We followed a positive test charge released in a short-circuited ferroelectric capacitor, just inside the film at its interface with a non-ferroelectric "dead" layer. The calculation is a continuum electrostatic one, with a polarization that alternates sinusoidally between up and down domains, and the charge drifts at a speed proportional to the local field. Released 0.5 nm from the centre of the positive interface charge (black curve in Fig. 1), it first heads almost straight for the first electrode. It then turns, crosses the domain boundary, the plane $y=5$ nm, at a height of 3.8 nm above that electrode, and ends on the negative interface charge of the neighbouring domain. Its first time step covers about 3.5 nm, those at the bottom of the arc only about 0.8 nm, so the field there is roughly a quarter of its average over the first step.

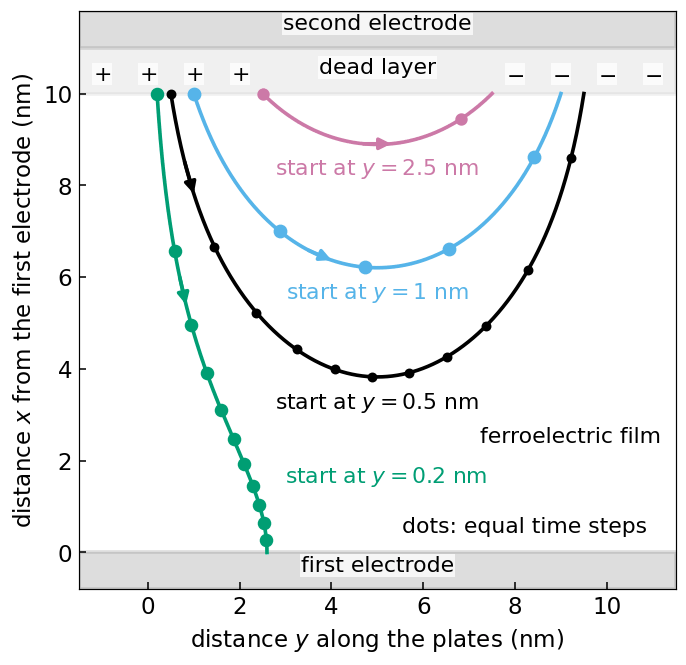

**Figure 1.** Drift paths of a positive test charge for four starting points at the film's upper interface. Film: 10 nm thick; dead layer: 1 nm; relative permittivity of both: 30; domain width: 10 nm. The signs mark the polarization charge at the interface. Dots are separated by the same time step on all curves; the absolute step depends on the mobility, which is left open. Diffusion and the test charge's own field are neglected. The thicknesses and permittivities are rough values for a hafnium zirconium oxide capacitor, with an assumed dead layer.

Released only 0.3 nm closer to the centre, the charge reaches the first electrode instead (green curve). This path is about 10 nm long, against some 16 nm for the black one, yet the number of complete time steps counted along the two curves is the same. The shorter journey gains nothing because its second half runs through the weak field near the electrode, where the green dots crowd together.

The release point that separates the two fates follows from the shape of the field lines, along which $\cosh(kx)\,\sin(ky)$ is constant, with $k=\pi/(10\ \text{nm})$. The dividing line runs to the point on the first electrode midway between the domain centres, where the field vanishes and the constant equals 1. It therefore leaves the interface at $y_c$ given by $\sin(ky_c)=1/\cosh(\pi)=0.086$, or $y_c\approx0.27$ nm. Because the field component normal to the interface varies as $\cos(ky)$, the same 0.086 is the fraction of the flux entering the film from the positive charge that crosses to the first electrode; the other 91% bends back to the adjacent domains. Neither the polarization amplitude nor the dead layer enters this fraction: they set how fast the charge travels, while domain width and film thickness decide where it goes. As $y_c$ is smaller than a unit cell, diffusion would blur the choice for a real ion released near the dividing line.